\section*{Cation--oxygen coordination balance: comments in the margin}

\paragraph{At ``the mean oxygen coordination follows from the composition and the cation coordinations''.}
The claim needs its symbols fixed before it can be proved. A formula unit of the oxide holds $n_i$ cations of species $i$ and $n_{\mathrm O}>0$ oxygen atoms. The number $N_i$ is the mean number of oxygen neighbours of a cation of species $i$. The number $N_{\mathrm O}$ is the mean number of cation neighbours of an oxygen atom, with all cation species counted together. The claim reads
\begin{equation}
N_{\mathrm O}=\frac{1}{n_{\mathrm O}}\sum_i n_i N_i .
\label{eq:balance}
\end{equation}
Three premises carry the proof.
\begin{enumerate}
\item The sample contains $N_{\mathrm f}$ formula units, hence $N_{\mathrm f}n_i$ cations of species $i$ and $N_{\mathrm f}n_{\mathrm O}$ oxygen atoms.
\item A cation of species $i$ and an oxygen atom are bonded when their distance is below a cutoff $r_i$. The cutoff may differ between species, but it is the same whether the count starts at the cation or at the oxygen.
\item The sample is either finite and isolated, or the repeated cell of a periodic model.
\end{enumerate}
Equal bond lengths, crystalline order and ionic charges are not among the premises, so the proof covers a disordered network as it stands.

\paragraph{At ``count each bond from both ends''.}
Take the finite sample first. Label the cations by $a$ and the oxygen atoms by $b$. Set $B_{ab}=1$ if $a$ and $b$ are bonded and $B_{ab}=0$ if they are not. By the second premise one table $B$ serves both kinds of atom. Its row sums and column sums are the individual coordination numbers,
\begin{equation}
p_a=\sum_b B_{ab},\qquad q_b=\sum_a B_{ab},
\label{eq:rows}
\end{equation}
where $p_a$ belongs to cation $a$ and $q_b$ to oxygen $b$. Adding all entries of a finite table row by row or column by column gives the same total:
\begin{equation}
\sum_a p_a=\sum_a\sum_b B_{ab}=\sum_b\sum_a B_{ab}=\sum_b q_b .
\label{eq:double}
\end{equation}
This total is the number of metal--oxygen bonds. Each bond enters the left side once, through its cation, and the right side once, through its oxygen. No factor $1/2$ appears, because the two ends of a bond lie in different classes of atom.

\paragraph{At ``hence the balance''.}
The step from individual atoms to means uses the first premise. Group the cations by species. By the definition of a mean, the $N_{\mathrm f}n_i$ cations of species $i$ contribute $N_{\mathrm f}n_iN_i$ to the left side of \eqref{eq:double}. The oxygen atoms contribute $N_{\mathrm f}n_{\mathrm O}N_{\mathrm O}$ to the right side. Therefore
\begin{equation}
N_{\mathrm f}\sum_i n_iN_i=N_{\mathrm f}\,n_{\mathrm O}N_{\mathrm O}.
\label{eq:grouped}
\end{equation}
Division by $N_{\mathrm f}n_{\mathrm O}$ gives \eqref{eq:balance}. The size of the sample has cancelled.

The weights $n_i$ cannot be dropped. With $n_{\mathrm M}=\sum_i n_i$ cations per formula unit, the mean over all cations is $\bar N_{\mathrm M}=\sum_i n_iN_i/n_{\mathrm M}$, and \eqref{eq:balance} becomes
\begin{equation}
\frac{N_{\mathrm O}}{\bar N_{\mathrm M}}=\frac{n_{\mathrm M}}{n_{\mathrm O}} .
\label{eq:ratio}
\end{equation}
The coordinations stand in the inverse ratio of the atom numbers: the class with more atoms shares the same bonds among more members.

\paragraph{At ``the same holds in a periodic cell''.}
In a periodic model an atom can be bonded to several images of one partner, and an entry 0 or 1 no longer suffices. Let $\mathbf T$ run over the lattice vectors, and let $\mathbf r_a$ and $\mathbf r_b$ be the positions in the home cell. Define $B_{ab}$ as the number of images of oxygen $b$ bonded to cation $a$, that is, the number of vectors $\mathbf T$ with
\begin{equation}
|\mathbf r_b+\mathbf T-\mathbf r_a|<r_i .
\label{eq:image}
\end{equation}
Seen from the oxygen, the count is the number of vectors $\mathbf T'$ with $|\mathbf r_a+\mathbf T'-\mathbf r_b|<r_i$. The substitution $\mathbf T'=-\mathbf T$ turns the second condition into the first. It maps the lattice one-to-one onto itself, so the two counts agree. Equations \eqref{eq:rows} to \eqref{eq:grouped} then hold for one cell, with whole numbers $B_{ab}\ge 0$. The cell may be smaller than the cutoff.

\paragraph{At ``for InGaZnO$_4$ the mean is 4''.}
Here $n_{\mathrm{In}}=n_{\mathrm{Ga}}=n_{\mathrm{Zn}}=1$ and $n_{\mathrm O}=4$. Let the coordinations be assigned as 6 for In, 5 for Ga and 5 for Zn. Then
\begin{equation}
N_{\mathrm O}=\frac{1\cdot 6+1\cdot 5+1\cdot 5}{4}=4.
\label{eq:igzo}
\end{equation}
A table for one formula unit makes the two ways of adding visible. Its rows are In, Ga and Zn, its columns are the four oxygen atoms, and an entry 2 stands for bonds to two periodic images:
\begin{equation}
B=\begin{pmatrix}2&2&1&1\\ 1&1&2&1\\ 1&1&1&2\end{pmatrix}.
\label{eq:table}
\end{equation}
The rows add up to 6, 5 and 5, and every column adds up to 4. The table illustrates the counting; no atomic positions are assigned to it.

\paragraph{At ``averaged over the simulated structures''.}
Let several structures $s$ of the same composition be averaged with weights $w_s\ge 0$ and $\sum_s w_s=1$. Each structure obeys \eqref{eq:balance} with its own $N_i^{(s)}$ and $N_{\mathrm O}^{(s)}$. Since $n_i$ and $n_{\mathrm O}$ are common to all of them,
\begin{equation}
\sum_s w_sN_{\mathrm O}^{(s)}
=\frac{1}{n_{\mathrm O}}\sum_i n_i\sum_s w_sN_i^{(s)} .
\label{eq:snapshots}
\end{equation}
The averaged coordinations thus obey the same balance. Linearity does the work, and the common composition lets the factors $n_i/n_{\mathrm O}$ leave the average.

\paragraph{At ``in a large sample the surface does not matter''.}
An isolated sample needs no such remark, for \eqref{eq:double} includes its surface atoms. The question arises when a window is cut out of a larger solid and bonds to atoms outside are still counted. Let the window be a cube of edge $L>2r$, where $r$ is the largest cutoff. Call $E$ the number of bonds with both ends inside, $E_{\mathrm M}$ the number with the cation alone inside, and $E_{\mathrm O}$ the number with the oxygen alone inside. The sums over atoms inside are
\begin{equation}
\sum_a p_a=E+E_{\mathrm M},\qquad \sum_b q_b=E+E_{\mathrm O}.
\label{eq:window}
\end{equation}
Their difference is $E_{\mathrm M}-E_{\mathrm O}$. A bond that crosses the surface is shorter than $r$, so its inner atom lies within $r$ of a face. The layer of such points has the volume
\begin{equation}
L^3-(L-2r)^3=6L^2r-12Lr^2+8r^3<6L^2r ,
\label{eq:shell}
\end{equation}
because $12Lr^2>24r^3>8r^3$. Let the layer hold at most $\rho_{\mathrm s}$ atoms per volume, each with at most $z$ bonds, where $\rho_{\mathrm s}$ and $z$ do not depend on $L$. Then $|E_{\mathrm M}-E_{\mathrm O}|\le E_{\mathrm M}+E_{\mathrm O}\le 6\rho_{\mathrm s}zrL^2$. With $\rho_{\mathrm O}L^3$ oxygen atoms inside, the mismatch per oxygen obeys
\begin{equation}
\frac{|E_{\mathrm M}-E_{\mathrm O}|}{\rho_{\mathrm O}L^3}
\le\frac{6\rho_{\mathrm s}zr}{\rho_{\mathrm O}L}.
\label{eq:bound}
\end{equation}
If $\rho_{\mathrm O}$ stays above a positive constant, the right side vanishes as $L\to\infty$. If the composition and the means inside the window also converge, their limits satisfy \eqref{eq:balance}.

\paragraph{At ``coordination numbers are read from the pair distribution function''.}
The balance must survive this reading, and it does if one cutoff is used per pair. Let $\rho_{\mathrm f}$ be the number of formula units per volume, so that $\rho_i=n_i\rho_{\mathrm f}$ and $\rho_{\mathrm O}=n_{\mathrm O}\rho_{\mathrm f}$. Define $g_i(r)\ge 0$ by the statement that $4\pi r^2\rho_i\rho_{\mathrm O}\,g_i(r)\,dr$ is the number of pairs, per volume, of a cation $i$ and an oxygen at distances between $r$ and $r+dr$. Division by $\rho_i$ gives neighbours per cation, and division by $\rho_{\mathrm O}$ gives neighbours per oxygen:
\begin{equation}
N_i(R)=4\pi\rho_{\mathrm O}\int_0^{R}r^2g_i\,dr,\qquad
N_{\mathrm O i}(R)=4\pi\rho_i\int_0^{R}r^2g_i\,dr .
\label{eq:pdf}
\end{equation}
The integrals are identical, so $n_iN_i(r_i)=n_{\mathrm O}N_{\mathrm O i}(r_i)$. Summing over $i$, with $N_{\mathrm O}=\sum_iN_{\mathrm O i}(r_i)$, returns \eqref{eq:balance}.

Suppose instead that the cation count runs to $R_2$ and the oxygen count to a smaller $R_1$. Then
\begin{equation}
n_iN_i(R_2)-n_{\mathrm O}N_{\mathrm O i}(R_1)
=4\pi n_in_{\mathrm O}\rho_{\mathrm f}\int_{R_1}^{R_2}r^2g_i\,dr\ \ge 0 .
\label{eq:mismatch}
\end{equation}
The mismatch counts the pairs between the two cutoffs. It is zero when $g_i$ vanishes throughout that interval.

\paragraph{At ``coordination number'', without further qualification.}
The quantities in \eqref{eq:balance} count metal--oxygen bonds. Let a total coordination $Z_i=N_i+H_i$ also include $H_i$ metal neighbours per cation, and let $Z_{\mathrm O}=N_{\mathrm O}+H_{\mathrm O}$ include $H_{\mathrm O}$ oxygen neighbours per oxygen. Inserting $N_i=Z_i-H_i$ and $N_{\mathrm O}=Z_{\mathrm O}-H_{\mathrm O}$ into \eqref{eq:balance} gives
\begin{equation}
n_{\mathrm O}\left(Z_{\mathrm O}-H_{\mathrm O}\right)=\sum_i n_i\left(Z_i-H_i\right).
\label{eq:homo}
\end{equation}
Metal--metal and oxygen--oxygen contacts must therefore be subtracted before the balance is applied. Both ends of such a contact fall on the same side of the equation.

\paragraph{At ``a mean of this value'', when it is not a whole number.}
Each $q_b$ is a whole number. If $N_{\mathrm O}$ is not, the oxygen atoms cannot all have the same coordination. The least possible spread follows from one inequality. Let $k$ be the whole number with $k\le N_{\mathrm O}<k+1$. No whole number lies strictly between $k$ and $k+1$, so $(q_b-k)(q_b-k-1)\ge 0$ for every oxygen. Averaging over the oxygen atoms, written $\langle\cdot\rangle$, gives
\begin{equation}
\langle q^2\rangle\ge(2k+1)N_{\mathrm O}-k(k+1).
\label{eq:second}
\end{equation}
Subtracting $N_{\mathrm O}^2$ and factorising yields the variance bound
\begin{equation}
\sigma^2=\langle q^2\rangle-N_{\mathrm O}^2\ge(N_{\mathrm O}-k)(k+1-N_{\mathrm O}).
\label{eq:variance}
\end{equation}
Equality holds exactly when every oxygen has coordination $k$ or $k+1$. In that case the fractions $x_k$ and $x_{k+1}$ satisfy $x_k+x_{k+1}=1$ and $kx_k+(k+1)x_{k+1}=N_{\mathrm O}$, whence
\begin{equation}
x_{k+1}=N_{\mathrm O}-k,\qquad x_k=k+1-N_{\mathrm O}.
\label{eq:fractions}
\end{equation}
The balance fixes the mean; the fractions need this additional premise about the network.

The least variance $\sigma^2_{\mathrm{min}}$ of the oxygen coordination, the right side of \eqref{eq:variance}, is plotted against $N_{\mathrm O}-k$; the curve is the same for every $k$. It vanishes at both ends, where the mean is a whole number, and reaches its maximum of 1/4 halfway between them.

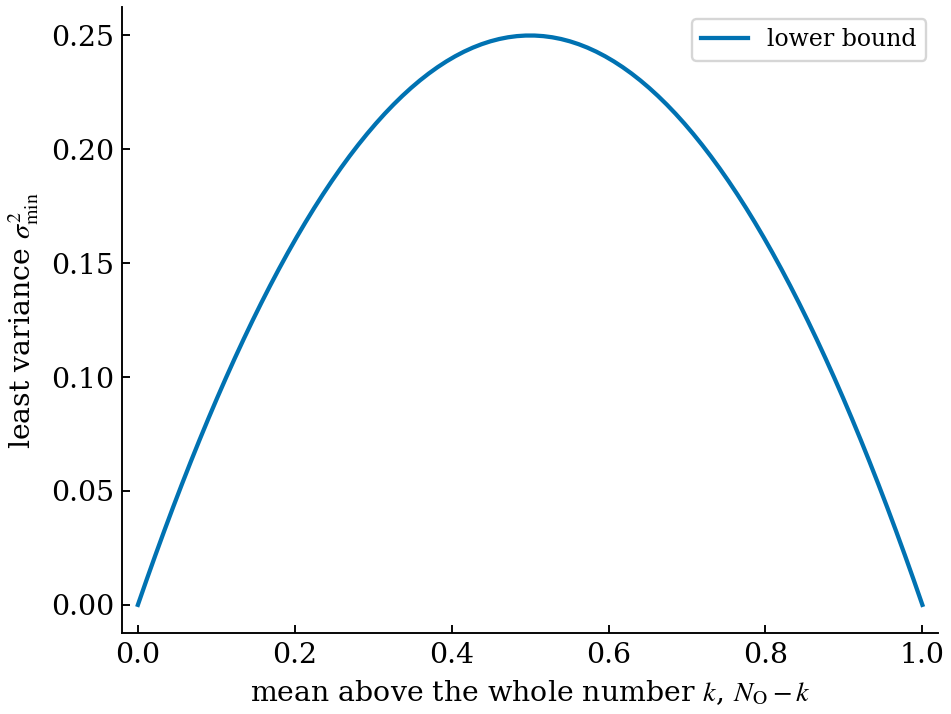

\paragraph{At ``the typical oxygen neighbour of a cation''.}
Choosing an oxygen at random differs from choosing a bond at random and looking at its oxygen end. An oxygen with $q_b$ bonds is reached in $q_b$ ways, so the second procedure gives the mean
\begin{equation}
N_{\mathrm O}^{\mathrm{bond}}=\frac{\sum_b q_b\,q_b}{\sum_b q_b}
=\frac{\langle q^2\rangle}{N_{\mathrm O}}=N_{\mathrm O}+\frac{\sigma^2}{N_{\mathrm O}} .
\label{eq:bondmean}
\end{equation}
It exceeds $N_{\mathrm O}$ unless all oxygen atoms have equal coordination. The balance refers to the mean over atoms. For a network of threefold and fourfold oxygen, equality in \eqref{eq:second} with $k=3$ gives $\langle q^2\rangle=7N_{\mathrm O}-12$, and hence
\begin{equation}
N_{\mathrm O}^{\mathrm{bond}}=7-\frac{12}{N_{\mathrm O}} .
\label{eq:bond34}
\end{equation}

\paragraph{At ``oxygen deficiency changes the coordination''.}
Two things change together, and $n_{\mathrm O}$ is one of them. Remove $\delta<n_{\mathrm O}$ oxygen atoms per formula unit, with mean coordination $q_{\mathrm v}$, and let all other bonds stay as they are. The number of bonds per formula unit falls from $n_{\mathrm O}N_{\mathrm O}$ to $n_{\mathrm O}N_{\mathrm O}-q_{\mathrm v}\delta$. The new mean $N_{\mathrm O}'$ satisfies
\begin{equation}
N_{\mathrm O}'-N_{\mathrm O}
=\frac{n_{\mathrm O}N_{\mathrm O}-q_{\mathrm v}\delta}{n_{\mathrm O}-\delta}-N_{\mathrm O}
=\frac{\delta\,(N_{\mathrm O}-q_{\mathrm v})}{n_{\mathrm O}-\delta}.
\label{eq:vacancy}
\end{equation}
Removing atoms of coordination above the mean lowers the mean, and removing atoms below it raises the mean. If $q_{\mathrm v}=N_{\mathrm O}$, the oxygen coordination stays put while the cations lose $q_{\mathrm v}\delta$ bonds per formula unit. Keeping the old $N_i$ and changing $n_{\mathrm O}$ alone would miss this loss.

\paragraph{At ``amorphous In$_2$O$_3$'': the numbers.}
Consider a periodic model cell of amorphous In$_2$O$_3$ with 16 formula units, in which the mean In coordination by oxygen is given as 5.5. The cell holds 32 In and 48 O atoms. Counted from the In side, it has $32\times 5.5=176$ bonds. Shared among the oxygen atoms, these give
\begin{equation}
N_{\mathrm O}=\frac{2N_{\mathrm{In}}}{3}=\frac{176}{48}=3.67.
\label{eq:ino}
\end{equation}
The mean lies between 3 and 4, so the oxygen atoms of this cell cannot all be equivalent in coordination. If, as a further assumption, each of them is threefold or fourfold coordinated, \eqref{eq:fractions} with $k=3$ gives 16 threefold and 32 fourfold atoms. Counted from the oxygen side, the bonds number $3\times 16+4\times 32=176$, the same total as from the In side. The mean over bonds from \eqref{eq:bond34} is 3.73, which is larger than the mean over atoms.